# Choosing a site energy that detects a weakened bond

**Need.** Two atomic chains meet at an interface. An electron should be trapped there when the connecting bond is intact ($f=1$), but not when its hopping is reduced to $f=0.89$. Choose among four values of $U$, the extra energy on the last site of the left chain.

In this tight-binding model, that site has energy $2t_1+U$, where $t_1$ is the left chain's hopping. Coupling to the left and right chains shifts it by $S_1$ and $S_2$. A trapped state exists where the shifted site energy equals $E$ itself, below both bands: a crossing left of the dotted line.

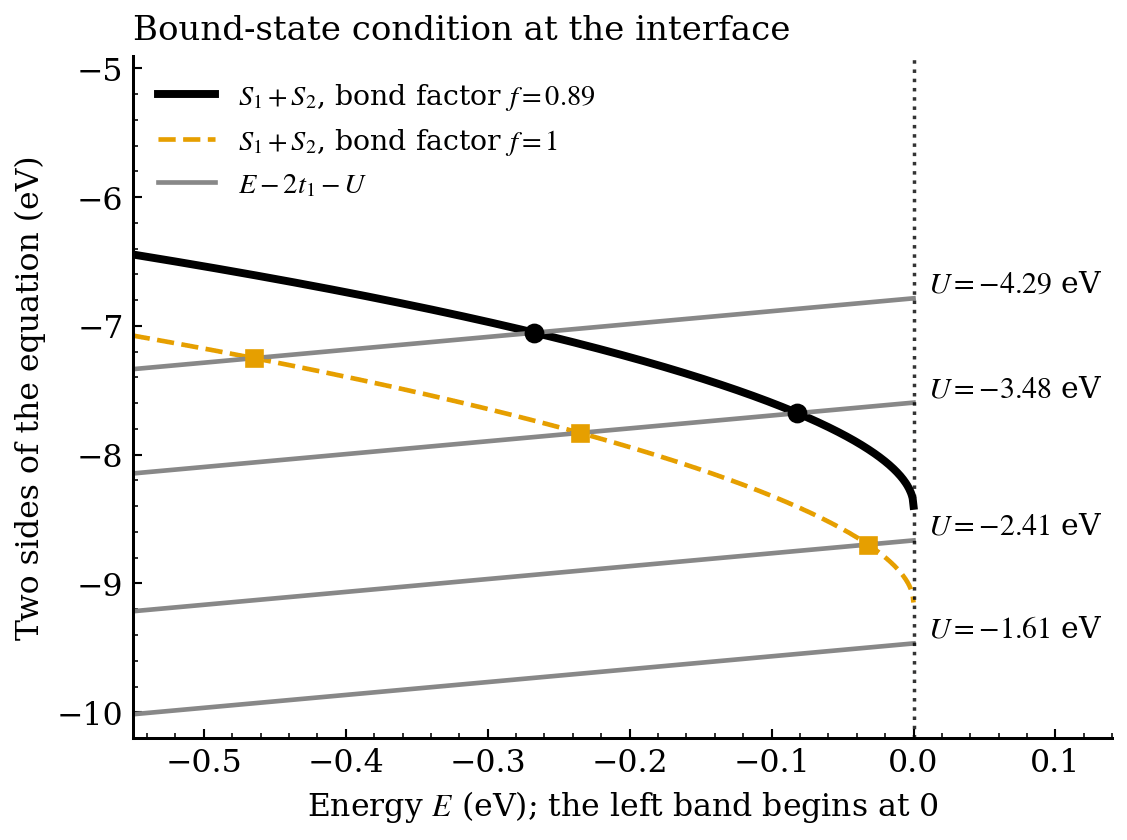

**Choice.** Follow the grey lines to the dotted line. Only one arrives between the ends of the two curves, having crossed the orange curve but not the black: $U=-2.41$ eV.

**Margin.** Changing $U$ slides a grey line vertically by the same amount, so the gaps at the dotted line are the tolerances. The attraction may grow by about 0.27 eV before the weakened bond also traps, or shrink by about 0.48 eV before the intact bond stops trapping.

Centring the line would even out these tolerances, but its orange crossing would move towards zero, leaving an already shallow state more weakly bound. Keep $-2.41$ eV.

Timing: a run of the calculation behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
